# Axial Ising model of stacking faults: the shared in-plane lattice constant

The axial Ising model expresses the energies of polytypes and of stacking faults through one set of couplings, so that fault energies follow from polytype energies. That step assumes that all stacks have the same in-plane lattice constant. This page shows where the assumption enters, derives the correction to second order in the in-plane strain, and evaluates it for Si-like and Ge-like model crystals.

## Conventions

A stack consists of (111) bilayers of the diamond structure, each in one of the lateral positions A, B, C. The spin $s_i$ is $+1$ if the step from bilayer $i$ to bilayer $i+1$ follows the cycle A→B→C→A, and $-1$ otherwise. The spin sequence repeats after $N$ bilayers, and $\langle\dots\rangle$ is the average over $i$.

For a cubic lattice constant $a$, the in-plane cell area, the bilayer spacing and the volume per pair of atoms are

$$S=\frac{\sqrt3}{4}a^2,\qquad d=\frac{a}{\sqrt3},\qquad \Omega=Sd=\frac{a^3}{4}.$$

All energies are static, without thermal or zero-point contributions. A polytype energy $E$ is counted per bilayer and in-plane cell, that is, per pair of atoms. A fault is an unbounded plane with energy $\gamma$ per area.

The variable $h_i=(1-s_is_{i+1})/2$ equals 1 where the stacking direction reverses and 0 elsewhere. Its average $h=\langle h_i\rangle$ is the hexagonality. The diamond structure, 3C, has $h=0$, and the lonsdaleite-type structure, 2H, has $h=1$.

## The model with one lattice constant

The model has two premises.

1. The energy is a constant plus pair terms in the spins, up to third neighbours. There is no term linear in the spins, because a half turn about the stacking axis reverses every spin and leaves the energy unchanged.
2. Every stack has the in-plane lattice constant of 3C. Displacements along the stacking axis are relaxed at zero normal stress, and their energy is counted in the couplings.

The Ising energy is then

$$E_{\rm I}=J_0-\sum_{n=1}^{3}J_n\langle s_is_{i+n}\rangle. \tag{1}$$

Averaging over one repeat of each polytype gives the following table.

| Polytype | Spin repeat | $\langle s_is_{i+n}\rangle$ for $n=1,2,3$ | $h$ | $E_{\rm I}$ |
|---|---|---|---|---|
| 3C | $+$ | $1,\ 1,\ 1$ | $0$ | $J_0-J_1-J_2-J_3$ |
| 2H | $+-$ | $-1,\ 1,\ -1$ | $1$ | $J_0+J_1-J_2+J_3$ |
| 4H | $++--$ | $0,\ -1,\ 0$ | $1/2$ | $J_0+J_2$ |
| 6H | $+++---$ | $1/3,\ -1/3,\ -1$ | $1/3$ | $J_0-J_1/3+J_2/3+J_3$ |

Relative to 3C, each antiparallel pair of spins at distance $n$ costs $2J_n$. An intrinsic stacking fault (ISF) is one reversed spin and makes 2, 2 and 2 such pairs at $n=1,2,3$. An extrinsic fault (ESF) is two adjacent reversed spins and makes 2, 4 and 4. A twin boundary separates a run of $+$ spins from a run of $-$ spins and makes 1, 2 and 3. Hence

$$\begin{aligned}S\gamma_{\rm ISF}&=4J_1+4J_2+4J_3,\\ S\gamma_{\rm ESF}&=4J_1+8J_2+8J_3,\\ S\gamma_{\rm twin}&=2J_1+4J_2+6J_3.\end{aligned} \tag{2}$$

## Where the assumption enters

Premise 2 allows the same $J_n$ to stand in the table and in (2). Write $\Delta^0_X$ for the energy of polytype $X$ above 3C at the common lattice constant. The table gives

$$\Delta^0_{2H}=2J_1+2J_3,\qquad \Delta^0_{4H}=J_1+2J_2+J_3,\qquad \Delta^0_{6H}=\tfrac23J_1+\tfrac43J_2+2J_3.$$

Eliminating the couplings from (2) leaves

$$\begin{aligned}S\gamma_{\rm ISF}&=\Delta^0_{2H}+2\Delta^0_{4H},\\ S\gamma_{\rm ESF}&=2\Delta^0_{4H}+3\Delta^0_{6H},\\ S\gamma_{\rm twin}&=3\Delta^0_{6H}.\end{aligned} \tag{3}$$

With the further premise $J_2=J_3=0$, the lonsdaleite-type energy fixes all three faults:

$$S\gamma_{\rm ISF}=S\gamma_{\rm ESF}=2\Delta^0_{2H},\qquad S\gamma_{\rm twin}=\Delta^0_{2H}. \tag{4}$$

The bilayers of one coherent crystal share their in-plane lattice constant, so a fault has that of its host. A separate, stress-free crystal of 2H is under no such constraint. Putting the energy of that crystal into (3) or (4) therefore uses premise 2.

## Dropping the assumption

Let each stack take the uniform, isotropic in-plane strain $\varepsilon$ that minimises its energy, with $\varepsilon$ measured from stress-free 3C. The normal stress stays zero. Three premises fix the dependence on strain:

- The energy is kept to second order in $\varepsilon$.
- The term linear in $\varepsilon$ comes from $J_0$ and $J_1$, with slopes $J_0'$ and $J_1'$.
- The quadratic term is the same for all stacks and equals that of 3C.

### The quadratic term

Let $\eta$ be the strain along $[111]$. In the cubic axes, each diagonal component of the strain tensor is $(2\varepsilon+\eta)/3$ and each off-diagonal component is $(\eta-\varepsilon)/3$. Linear elasticity of a cubic crystal gives the energy density

$$u=\tfrac12K(2\varepsilon+\eta)^2+\tfrac23C_{44}(\eta-\varepsilon)^2,\qquad K=\tfrac13(C_{11}+2C_{12}),$$

where $K$ and $C_{44}$ are taken to be positive. Zero normal stress means $\partial u/\partial\eta=0$, so

$$\eta=-\frac{6K-4C_{44}}{3K+4C_{44}}\,\varepsilon.$$

Substitution gives $u=M\varepsilon^2$, with the biaxial modulus

$$M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}. \tag{5}$$

The quadratic term per pair of atoms is $\Omega M\varepsilon^2$.

### The linear term

Since $\langle s_is_{i+1}\rangle=1-2h$, the linear term of (1) is $(J_0'-J_1')\varepsilon+2J_1'h\varepsilon$. The 3C crystal is stress-free at $\varepsilon=0$, which requires $J_0'=J_1'$. Define $\varepsilon_H$ by $J_1'=-\Omega M\varepsilon_H$. Then

$$E(\varepsilon)=E_{\rm I}+\Omega M\left(\varepsilon^2-2h\,\varepsilon_H\,\varepsilon\right), \tag{6}$$

where $E_{\rm I}$ contains the couplings at $\varepsilon=0$.

### The relaxed energy

The minimum of (6) lies at $\varepsilon=h\varepsilon_H$. Setting $h=1$ identifies $\varepsilon_H$ as the in-plane misfit of stress-free 2H against 3C. The energy at the minimum is

$$\boxed{E=E_{\rm I}-Wh^2,\qquad W=\Omega M\varepsilon_H^2.} \tag{7}$$

This is the first correction. It is of second order in the misfit, and it lowers the energy of every stack with $h>0$ for either sign of the misfit.

For $m$ reversals among $N$ bilayers, $h=m/N$, and the correction summed over the repeat is $-Wm^2/N$. Each pair of reversals thus contributes $-2W/N$, whatever its separation. The shared strain acts as an interaction whose range is the whole stack.

## Corrected fault energies

A repeat that holds one ISF, one ESF or a pair of twin boundaries has $m=2$. Its energy is lowered by $4W/N$, which vanishes as $N\to\infty$. Equation (2) therefore still holds for isolated faults, with the couplings taken at the lattice constant of 3C.

The polytypes keep a finite $h$, and their relaxed energies above 3C are

$$\Delta^{\rm r}_{2H}=\Delta^0_{2H}-W,\qquad \Delta^{\rm r}_{4H}=\Delta^0_{4H}-\frac W4,\qquad \Delta^{\rm r}_{6H}=\Delta^0_{6H}-\frac W9.$$

Inserting these into (3) gives

$$\begin{aligned}S\gamma_{\rm ISF}&=\Delta^{\rm r}_{2H}+2\Delta^{\rm r}_{4H}+\tfrac32W,\\ S\gamma_{\rm ESF}&=2\Delta^{\rm r}_{4H}+3\Delta^{\rm r}_{6H}+\tfrac56W,\\ S\gamma_{\rm twin}&=3\Delta^{\rm r}_{6H}+\tfrac13W.\end{aligned} \tag{8}$$

For $J_2=J_3=0$, equation (4) becomes

$$S\gamma_{\rm ISF}=S\gamma_{\rm ESF}=2\left(\Delta^{\rm r}_{2H}+W\right),\qquad S\gamma_{\rm twin}=\Delta^{\rm r}_{2H}+W. \tag{9}$$

Leaving out $W$ underestimates all three fault energies. In (9) the correction is the same fraction, $W/\Delta^{\rm r}_{2H}$, of each uncorrected value. For the ISF it amounts to $2W/S=2dM\varepsilon_H^2$, the elastic energy per area needed to strain two bilayers of relaxed 2H to the lattice constant of the host.

### Refitting the couplings does not absorb the correction

Suppose that (1) is fitted to the relaxed energies of the four polytypes. The fitted couplings $\tilde J_n=J_n+\delta_n$ then satisfy

$$2\delta_1+2\delta_3=-W,\qquad \delta_1+2\delta_2+\delta_3=-\frac W4,\qquad \tfrac23\delta_1+\tfrac43\delta_2+2\delta_3=-\frac W9.$$

The first two equations give $\delta_2$, and the third then separates $\delta_1$ from $\delta_3$:

$$\tilde J_1=J_1-\frac{13}{24}W,\qquad \tilde J_2=J_2+\frac W8,\qquad \tilde J_3=J_3+\frac W{24}. \tag{10}$$

These couplings reproduce the four polytypes, but in (2) they miss the fault energies by the $W$ terms of (8). A crystal with $J_2=J_3=0$ appears to have second- and third-neighbour couplings. Its two stacking faults, whose energies are equal, appear to be split by

$$\tilde\gamma_{\rm ESF}-\tilde\gamma_{\rm ISF}=\left(\frac32-\frac56\right)\frac WS=\frac{2W}{3S}. \tag{11}$$

## The multiphase point

Take $J_3=0$ and $J_2<0$, and let $p=\langle h_ih_{i+1}\rangle$ be the density of adjacent reversals. Because $s_is_{i+2}=(1-2h_i)(1-2h_{i+1})$, equation (7) reads

$$E-E_{3C}=2(J_1+2J_2)\,h-4J_2\,p-Wh^2. \tag{12}$$

For $W=0$ and $J_1=-2J_2>0$, every stack with $p=0$ is a ground state. This is the multiphase point, and its degenerate stacks include 3C, 4H and 6H.

For $W>0$, use the bound $p\ge\max(0,\,2h-1)$, which follows from $p\ge0$ and $h_ih_{i+1}\ge h_i+h_{i+1}-1$. Inserted into (12), it gives a lower bound on the energy that is strictly concave in $h$ on each of the intervals $[0,1/2]$ and $[1/2,1]$. The minimum therefore lies at $h=0$, $1/2$ or $1$, where 3C, 4H and 2H attain the bound.

The energies of 3C and 4H are equal on the line

$$J_1+2J_2=\frac W4.$$

There 2H lies above both by $-4J_2-W/2$, which is positive for $W<8\lvert J_2\rvert$. The stacks with $p=0$ lie at $Wh(\tfrac12-h)$ above 3C, which is $W/18$ for 6H. For $0<W<8\lvert J_2\rvert$, the multiphase point is thus replaced by a direct boundary between 3C and 4H.

## Size of the correction for Si-like and Ge-like crystals

The elastic constants are compiled values, listed by Oses (2018) for Si and by Råsander (2015) for Ge without a stated temperature. We use them as the static constants of two model crystals. The lattice constants, the lonsdaleite-type energies and the misfit are assumed parameters, and we assume $J_2=J_3=0$ so that (9) applies. The results belong to these models.

| Input | Si-like | Ge-like |
|---|---|---|
| $C_{11}$ (GPa), compiled | 165.64 | 129 |
| $C_{12}$ (GPa), compiled | 63.94 | 48 |
| $C_{44}$ (GPa), compiled | 79.51 | 67 |
| $a$ (nm), assumed | 0.54 | 0.57 |
| $\Delta^{\rm r}_{2H}$ (meV per pair of atoms), assumed | 20 | 30 |
| $\lvert\varepsilon_H\rvert$, assumed | 0.004 | 0.004 |

In both models $2J_1=\Delta^{\rm r}_{2H}+W$, so (7) gives $E-E_{3C}=h\,[\Delta^{\rm r}_{2H}+W(1-h)]$. This is positive for every stack with $h>0$, and the 3C host is the ground state. Equations (5), (7) and (9) give the following values.

| Result | Si-like | Ge-like |
|---|---|---|
| $M$ (GPa) | 229 | 183 |
| $S$ (nm²) | 0.126 | 0.141 |
| $\Omega$ (nm³) | 0.0394 | 0.0463 |
| $W$ (meV per pair of atoms) | 0.900 | 0.848 |
| $\gamma_{\rm ISF}=\gamma_{\rm ESF}$, uncorrected (mJ/m²) | 50.76 | 68.33 |
| Correction $2W/S$ (mJ/m²) | 2.28 | 1.93 |
| $\gamma_{\rm ISF}=\gamma_{\rm ESF}$, corrected (mJ/m²) | 53.04 | 70.26 |
| $\gamma_{\rm twin}$, corrected (mJ/m²) | 26.52 | 35.13 |
| Relative correction $W/\Delta^{\rm r}_{2H}$ (%) | 4.5 | 2.8 |

The two values of $W$ differ by less than a tenth, because the larger volume of the Ge-like model offsets part of its smaller modulus. Most of the difference between the relative corrections comes from the assumed lonsdaleite-type energies.

A fit to the four relaxed polytypes would, by (10), return a spurious $\tilde J_2$ of 0.11 meV in the Si-like model and 0.11 meV in the Ge-like model. By (11) it would place the ESF above the ISF by 0.76 and 0.64 mJ/m², respectively.

Inserting the fitted couplings (10) into (2) recovers only part of the correction, as the plot of the fault energies against the misfit shows for the Si-like model, with $\Delta^{\rm r}_{2H}$ held at 20 meV and $a$ and $M$ fixed. The corrected energy (9), common to both faults, rises above the uncorrected value $2\Delta^{\rm r}_{2H}/S$ as $\varepsilon_H^2$. The refitted ISF and ESF energies lie between the two, and their spurious splitting is one third of the full correction at every nonzero misfit.

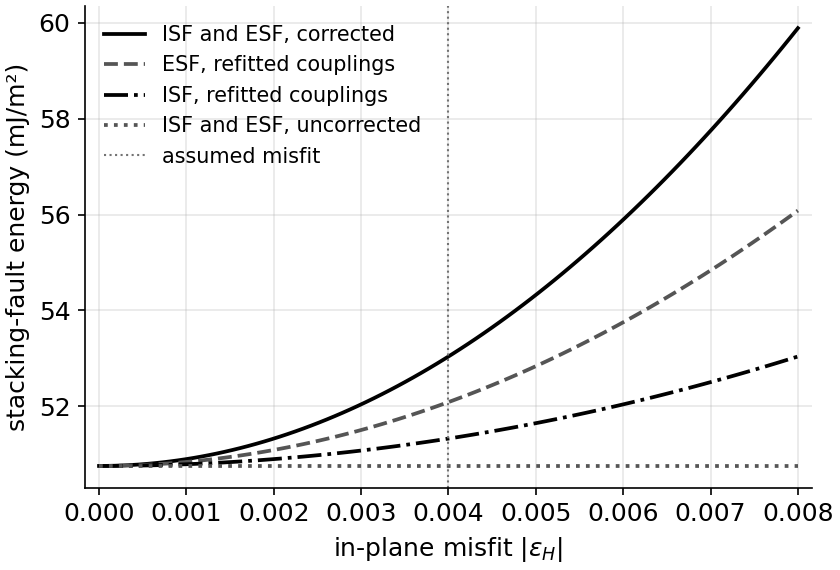

At the assumed misfit, the correction to the fault energies is below one twentieth of the uncorrected value in both models. It grows as the square of the misfit and reaches one tenth at $\lvert\varepsilon_H\rvert=\sqrt{\Delta^{\rm r}_{2H}/(10\,\Omega M)}$, which is 0.0060 for the Si-like model and 0.0075 for the Ge-like model.